# Determinant form of the Lyddane–Sachs–Teller relation for monoclinic oxides

In a monoclinic oxide the infrared-active lattice modes polarised in the mirror plane have dipoles that need be neither parallel nor perpendicular to one another. The static and high-frequency permittivities in that plane are then linked through their determinants:

$$\frac{\det\boldsymbol\varepsilon(0)}{\det\boldsymbol\varepsilon_\infty}=\prod_{j=1}^{N}\frac{\omega_{\mathrm{LO},j}^2}{\omega_{\mathrm{TO},j}^2}.$$

Both tensors are the $2\times2$ in-plane blocks, and $N$ counts all optical $B_u$ modes. The frequencies $\omega_{\mathrm{LO},j}$ belong to longitudinal waves with vanishing displacement field $\mathbf D$. They are the in-plane zeros of $\det\boldsymbol\varepsilon(\omega)$, and they differ in definition from the longitudinal frequencies at one prescribed propagation direction.

## Premises and conventions

SI units are used. The scalar $\varepsilon_0$ is the vacuum permittivity, while $\boldsymbol\varepsilon(0)$ is the relative permittivity tensor at $\omega=0$. Fields vary as $e^{-i\omega t}$. Cartesian axis $y$ lies along the unique monoclinic axis; $x$ and $z$ are orthogonal axes in the mirror plane.

1. The crystal is periodic, insulating and nonmagnetic, with primitive-cell volume $V$ and fixed cell shape. Its point group is $2/m$.
2. The ions move harmonically and without damping. The wavelength is long enough for the response to take its zero-wavevector form, so that equivalent ions in all cells move alike.
3. The electrons follow the ions and the field adiabatically. Their permittivity at clamped ions, $\boldsymbol\varepsilon_\infty$, is real, symmetric, positive definite and independent of frequency in the range considered.
4. The lattice is stable at zero macroscopic field: every optical mode has $\omega_j^2>0$.

Collect the Cartesian displacements of all ions of a cell in the column $u$, and let $M$ be the diagonal matrix of their masses. To second order, the energy function per cell at given macroscopic field $\mathbf E$ is

$$F=\tfrac12u^{T}Cu-\mathbf E^{T}Zu-\tfrac12\varepsilon_0V\,\mathbf E^{T}(\boldsymbol\varepsilon_\infty-\mathbf 1)\mathbf E .$$

Here $C$ is the symmetric force-constant matrix at $\mathbf E=0$, and $Z$ contains the Born effective charges. The force is $-\partial F/\partial u$, and the cell dipole is $V\mathbf P=-\partial F/\partial\mathbf E$. Hence

$$M\ddot u=-Cu+Z^{T}\mathbf E,\qquad
\mathbf D=\varepsilon_0\mathbf E+\mathbf P=\varepsilon_0\boldsymbol\varepsilon_\infty\mathbf E+\frac{Zu}{V}.$$

## Normal modes and the permittivity

The mass-weighted dynamical matrix $\mathcal D=M^{-1/2}CM^{-1/2}$ is real and symmetric. It has orthonormal eigenvectors $e_j$ with $\mathcal De_j=\omega_j^2e_j$. Write

$$M^{1/2}u=\sum_jQ_je_j,\qquad
\mathbf s_j=\frac{ZM^{-1/2}e_j}{\sqrt{\varepsilon_0V}} .$$

The vector $\mathbf s_j$ has the direction of the mode dipole and the dimension of an angular frequency. Multiplying the equation of motion by $e_j^TM^{-1/2}$ gives

$$(\omega_j^2-\omega^2)Q_j=\sqrt{\varepsilon_0V}\,\mathbf s_j^{T}\mathbf E .\tag{1}$$

The ionic dipole per cell is

$$Zu=\sqrt{\varepsilon_0V}\sum_j\mathbf s_jQ_j .\tag{2}$$

A uniform translation carries no dipole because the cell is neutral. The three acoustic modes therefore have $\mathbf s_j=0$ and drop out. For $\omega$ different from the mode frequencies, insert $Q_j$ from (1) into (2), and the result into $\mathbf D=\varepsilon_0\boldsymbol\varepsilon(\omega)\mathbf E$:

$$\boldsymbol\varepsilon(\omega)=\boldsymbol\varepsilon_\infty+\sum_j\frac{\mathbf s_j\mathbf s_j^{T}}{\omega_j^2-\omega^2}.\tag{3}$$

Each mode contributes a matrix of rank at most one, oriented along its own dipole.

## Separation of the mirror plane

The irreducible representations of $2/m$ are one-dimensional, so every mode can be chosen even or odd under inversion and under the mirror $y\to-y$. A dipole is odd under inversion; modes even under inversion consequently have $\mathbf s_j=0$. The remaining modes fall into two classes:

- A $B_u$ mode is even under the mirror. Its dipole must equal its own mirror image, hence $s_{j,y}=0$ and $\mathbf s_j$ lies in the $xz$ plane.
- An $A_u$ mode is odd under the mirror. Its dipole must equal minus its mirror image, hence $\mathbf s_j$ lies along $y$.

Mirror symmetry also requires $\varepsilon_{\infty,xy}=\varepsilon_{\infty,yz}=0$. The full permittivity thus splits into the scalar $\varepsilon_{yy}$, fed by the $A_u$ modes, and an $xz$ block, fed by the $B_u$ modes. From here on, $\boldsymbol\varepsilon$, $\boldsymbol\varepsilon_\infty$, $\mathbf E$, $\mathbf D$ and $\mathbf s_j$ denote the in-plane parts, and $j=1,\dots,N$ runs over the optical $B_u$ modes. Define

$$S=(\mathbf s_1,\dots,\mathbf s_N),\qquad
\Omega^2=\mathrm{diag}(\omega_1^2,\dots,\omega_N^2),\qquad Q=(Q_1,\dots,Q_N)^T .$$

Then (3) reads

$$\boldsymbol\varepsilon(\omega)=\boldsymbol\varepsilon_\infty+S(\Omega^2-\omega^2\mathbf 1)^{-1}S^{T}.\tag{4}$$

The frequencies $\omega_j$ are the transverse ones. For an electrostatic wave with wavevector along $y$, the field is parallel to $y$, whereas the $B_u$ dipoles are perpendicular to $y$. These modes create no macroscopic field, and with $\mathbf E=0$ equation (1) gives free oscillation at $\omega_j$. Thus $\omega_{\mathrm{TO},j}=\omega_j$.

## Longitudinal modes with zero displacement field

Consider a plane wave with $\omega\ne0$ and $\mathbf E$ parallel to its wavevector $\mathbf q$. Faraday's law, $\mathbf q\times\mathbf E=\omega\mathbf B$, gives $\mathbf B=0$. In a nonmagnetic insulator without free current, Ampère's law, $\mathbf q\times\mathbf H=-\omega\mathbf D$, then gives $\mathbf D=0$. The longitudinal solutions of the full Maxwell equations are therefore the oscillations at zero displacement field.

Set $\mathbf D=0$ in the constitutive equation and use (2):

$$\mathbf E=-\frac{1}{\sqrt{\varepsilon_0V}}\,\boldsymbol\varepsilon_\infty^{-1}SQ .$$

Substitution into (1) yields

$$(\Omega^2+K)Q=\omega^2Q,\qquad K=S^{T}\boldsymbol\varepsilon_\infty^{-1}S .\tag{5}$$

The matrix $K$ is the extra stiffness supplied by the macroscopic field. The $N$ eigenvalues of $\Omega^2+K$ define $\omega_{\mathrm{LO},j}^2$. Since the matrix is real and symmetric, each eigenvector $Q$ can be chosen real. Its field $\mathbf E$ then has a real direction in the plane, and the wavevector is taken along that direction. If $SQ=0$, the field vanishes and any wavevector direction satisfies the equations.

For every real column $v$,

$$v^{T}Kv=(Sv)^{T}\boldsymbol\varepsilon_\infty^{-1}(Sv)\ge0 .$$

Hence $\Omega^2+K$ is positive definite and all $\omega_{\mathrm{LO},j}$ are real and positive. With both sets in ascending order, the Courant–Fischer theorem gives $\omega_{\mathrm{LO},j}\ge\omega_{\mathrm{TO},j}$.

## The determinant relation

The link between the $2\times2$ permittivity and the $N\times N$ mode matrix is Sylvester's determinant identity. For a $2\times N$ matrix $A$ and an $N\times2$ matrix $B$, evaluate

$$\det\begin{pmatrix}\mathbf 1_2&-A\\B&\mathbf 1_N\end{pmatrix}$$

by eliminating first the upper-left block and then, separately, the lower-right block. The two Schur complements give

$$\det(\mathbf 1_N+BA)=\det(\mathbf 1_2+AB).\tag{6}$$

Take $\omega$ away from the transverse frequencies. Factor $\boldsymbol\varepsilon_\infty$ out of (4):

$$\det\boldsymbol\varepsilon(\omega)=\det\boldsymbol\varepsilon_\infty\,
\det\!\left[\mathbf 1_2+\boldsymbol\varepsilon_\infty^{-1}S(\Omega^2-\omega^2\mathbf 1)^{-1}S^{T}\right].$$

Apply (6) with $A=\boldsymbol\varepsilon_\infty^{-1}S$ and $B=(\Omega^2-\omega^2\mathbf 1)^{-1}S^{T}$:

$$\det\boldsymbol\varepsilon(\omega)=\det\boldsymbol\varepsilon_\infty\,
\det\!\left[\mathbf 1_N+(\Omega^2-\omega^2\mathbf 1)^{-1}K\right].$$

Now extract $(\Omega^2-\omega^2\mathbf 1)^{-1}$ from the last determinant:

$$\det\boldsymbol\varepsilon(\omega)=\det\boldsymbol\varepsilon_\infty\,
\frac{\det(\Omega^2+K-\omega^2\mathbf 1)}{\det(\Omega^2-\omega^2\mathbf 1)} .$$

The determinant of a symmetric matrix is the product of its eigenvalues. By (5),

$$\frac{\det\boldsymbol\varepsilon(\omega)}{\det\boldsymbol\varepsilon_\infty}
=\prod_{j=1}^{N}\frac{\omega_{\mathrm{LO},j}^2-\omega^2}{\omega_{\mathrm{TO},j}^2-\omega^2}.\tag{7}$$

Away from the transverse frequencies, the zeros of $\det\boldsymbol\varepsilon(\omega)$ are thus the frequencies of the $\mathbf D=0$ modes. Because all transverse frequencies are nonzero, $\omega=0$ is allowed in (7), and

$$\boxed{\frac{\det\boldsymbol\varepsilon(0)}{\det\boldsymbol\varepsilon_\infty}
=\prod_{j=1}^{N}\left(\frac{\omega_{\mathrm{LO},j}}{\omega_{\mathrm{TO},j}}\right)^2}\tag{8}$$

No assignment of a particular longitudinal mode to a particular transverse mode is needed: reordering either set leaves the product unchanged. A rotation of the axes in the plane leaves both determinants unchanged as well.

The trace of (5) gives a second relation,

$$\sum_{j=1}^{N}\left(\omega_{\mathrm{LO},j}^2-\omega_{\mathrm{TO},j}^2\right)=\mathrm{tr}\,K
=\sum_{j=1}^{N}\mathbf s_j^{T}\boldsymbol\varepsilon_\infty^{-1}\mathbf s_j .\tag{9}$$

## Two modes with an angle between their dipoles

The role of dipole orientation is visible for $N=2$ and $\boldsymbol\varepsilon_\infty=\varepsilon\mathbf 1$. Let $s_1$ and $s_2$ be the lengths of the two vectors and $\varphi$ the angle between them. Then

$$K=\frac1\varepsilon\begin{pmatrix}s_1^2&s_1s_2\cos\varphi\\s_1s_2\cos\varphi&s_2^2\end{pmatrix}.$$

With $a_j=s_j^2/(\varepsilon\omega_j^2)$, the longitudinal side of (8) is

$$\frac{\det(\Omega^2+K)}{\omega_1^2\omega_2^2}
=(1+a_1)(1+a_2)-a_1a_2\cos^2\varphi
=1+a_1+a_2+a_1a_2\sin^2\varphi .$$

For perpendicular dipoles this factors into $(1+a_1)(1+a_2)$, one factor for each axis. For parallel dipoles the bilinear term vanishes and the result is $1+a_1+a_2$, the permittivity ratio along the common dipole direction. Intermediate angles couple the modes through the off-diagonal elements of $K$.

The same separation holds for $N$ modes if $\boldsymbol\varepsilon_\infty$ is diagonal and every dipole lies along $x$ or $z$. Then $K$ has one block for each axis, and (8) is the product of two scalar Lyddane–Sachs–Teller relations.

## Longitudinal frequencies at a prescribed direction

For an in-plane unit vector $\mathbf n$, an electrostatic wave with $\mathbf q\parallel\mathbf n$ has $\mathbf E=E\mathbf n$. Gauss's law requires $\mathbf n^T\mathbf D=0$, while the component of $\mathbf D$ perpendicular to $\mathbf n$ may remain. Using (2), this condition gives

$$E=-\frac{1}{\sqrt{\varepsilon_0V}}\,
\frac{\mathbf n^TSQ}{\mathbf n^T\boldsymbol\varepsilon_\infty\mathbf n}.$$

Insertion in (1) replaces $K$ by

$$K_{\mathbf n}=\frac{S^T\mathbf n\mathbf n^TS}{\mathbf n^T\boldsymbol\varepsilon_\infty\mathbf n}.$$

Let $\omega_j(\mathbf n)^2$ be the eigenvalues of $\Omega^2+K_{\mathbf n}$. The determinant identity, now between a scalar and an $N\times N$ matrix, gives

$$\frac{\mathbf n^T\boldsymbol\varepsilon(0)\mathbf n}{\mathbf n^T\boldsymbol\varepsilon_\infty\mathbf n}
=\prod_{j=1}^{N}\frac{\omega_j(\mathbf n)^2}{\omega_{\mathrm{TO},j}^2}.\tag{10}$$

Equation (10) determines a projected permittivity ratio; equation (8) determines a ratio of determinants. The product of (10) for $x$ and $z$ is

$$\frac{\varepsilon_{xx}(0)\varepsilon_{zz}(0)}{\varepsilon_{\infty,xx}\varepsilon_{\infty,zz}},$$

which lacks the terms $-\varepsilon_{xz}(0)^2$ and $-\varepsilon_{\infty,xz}^2$ of the two determinants. Frequencies from the two definitions therefore have to be kept in their respective formulas.

## Illustration: a virtual crystal of monoclinic $\mathrm{Hf_{1/2}Zr_{1/2}O_2}$

The model places the same average cation on every metal site. This restores the periodic cell required by the derivation. Its assumed space group is $P2_1/c$, with one set of metal ions and two sets of oxygen ions, each on a fourfold general position.

The number of modes follows from symmetry. Each set has 12 displacement components. No operation other than the identity leaves an ion of the set in place modulo lattice translations, so each of the four irreducible representations occurs $12/4=3$ times. Three sets give nine $B_u$ patterns. Two are the in-plane translations, and $N=7$ optical modes remain.

The virtual-crystal dynamical matrix is taken as the mean of the two end-member matrices,

$$\mathcal D=\tfrac12(\mathcal D_{\mathrm{Hf}}+\mathcal D_{\mathrm{Zr}}).$$

The end members are assumed to share their $B_u$ eigenvectors, vectors $\mathbf s_j$ and tensor $\boldsymbol\varepsilon_\infty$. Acting with $\mathcal D$ on a common eigenvector gives

$$\omega_j^2=\tfrac12\left(\omega_{j,\mathrm{Hf}}^2+\omega_{j,\mathrm{Zr}}^2\right).$$

Squared frequencies are averaged, as this equation requires. Frequencies are expressed as wavenumbers $\tilde\nu=\omega/(2\pi c)$, and the mode vectors as

$$\mathbf s_j=2\pi c\,A_j(\cos\theta_j,\sin\theta_j)^T,$$

where $\theta_j$ is measured from $x$ towards $z$. The common factor $(2\pi c)^2$ cancels in (4) at $\omega=0$ and in (8).

The assumed electronic tensor has $\varepsilon_{\infty,xx}=$ 5.0, $\varepsilon_{\infty,zz}=$ 4.6 and $\varepsilon_{\infty,xz}=$ 0.2. In the table, the two end-member columns, $A_j$ and $\theta_j$ are assumed model parameters. The virtual-crystal TO values follow from the average, and the LO values from diagonalising $\Omega^2+K$. All wavenumbers and $A_j$ are in cm⁻¹; each frequency column is in ascending order.

| $j$ | TO, Hf end | TO, Zr end | $A_j$ | $\theta_j$ (degrees) | TO, virtual | LO, virtual |
|---|---|---|---|---|---|---|
| 1 | 220 | 230 | 260 | 20 | 225.1 | 231.8 |
| 2 | 250 | 270 | 600 | 75 | 260.2 | 297.2 |
| 3 | 330 | 340 | 800 | 10 | 335.0 | 383.5 |
| 4 | 370 | 380 | 700 | 65 | 375.0 | 447.1 |
| 5 | 410 | 430 | 400 | 140 | 420.1 | 536.4 |
| 6 | 510 | 530 | 700 | 100 | 520.1 | 668.0 |
| 7 | 730 | 740 | 500 | 35 | 735.0 | 803.6 |

The static tensor follows independently from the mode sum (4) at $\omega=0$:

- $\varepsilon_{xx}(0)=$ 13.6
- $\varepsilon_{zz}(0)=$ 15.0
- $\varepsilon_{xz}(0)=$ 3.73

Its determinant is 190.3, and that of $\boldsymbol\varepsilon_\infty$ is 22.96. Their ratio is 8.28922. The product of the seven squared LO/TO ratios, formed from unrounded frequencies, is 8.28922, in agreement with (8).

The highest longitudinal mode also shows the meaning of the determinant zero. At its frequency the first row of $\boldsymbol\varepsilon\mathbf E=0$ gives $E_z/E_x=-\varepsilon_{xx}/\varepsilon_{xz}$. The field, and with it the wavevector of this longitudinal wave, lies at 52.6° from $x$ towards $z$.

The angle $\psi$ from $x$ towards $z$ sets the prescribed direction $\mathbf n$ in the plot of the highest longitudinal wavenumber, $\omega_7(\mathbf n)/(2\pi c)$, with the virtual-crystal TO values, the mode vectors and $\boldsymbol\varepsilon_\infty$ held fixed. The curve touches the $\mathbf D=0$ value of 803.6 cm⁻¹ only at the field direction just found and lies below it elsewhere. It falls to the TO value at 125°, where $\mathbf n$ is perpendicular to the dipole of mode 7.

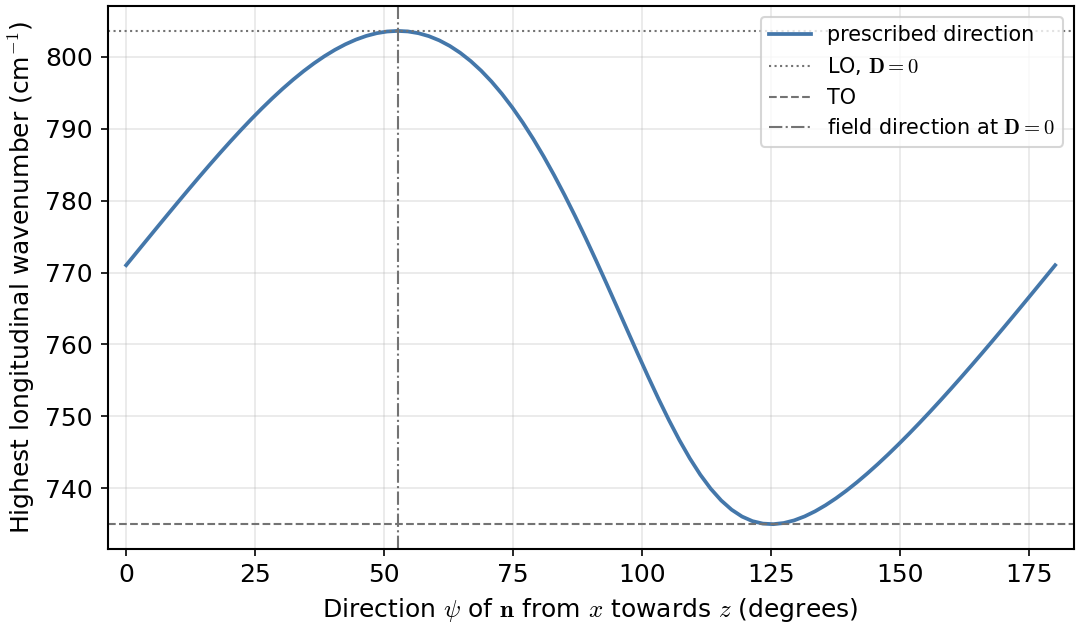

For prescribed directions, (10) gives the permittivity ratios 2.72 along $x$ and 3.27 along $z$. Their product is 8.88, which exceeds the determinant ratio in this model. The difference comes from the off-diagonal permittivities, which (8) includes through the two determinants.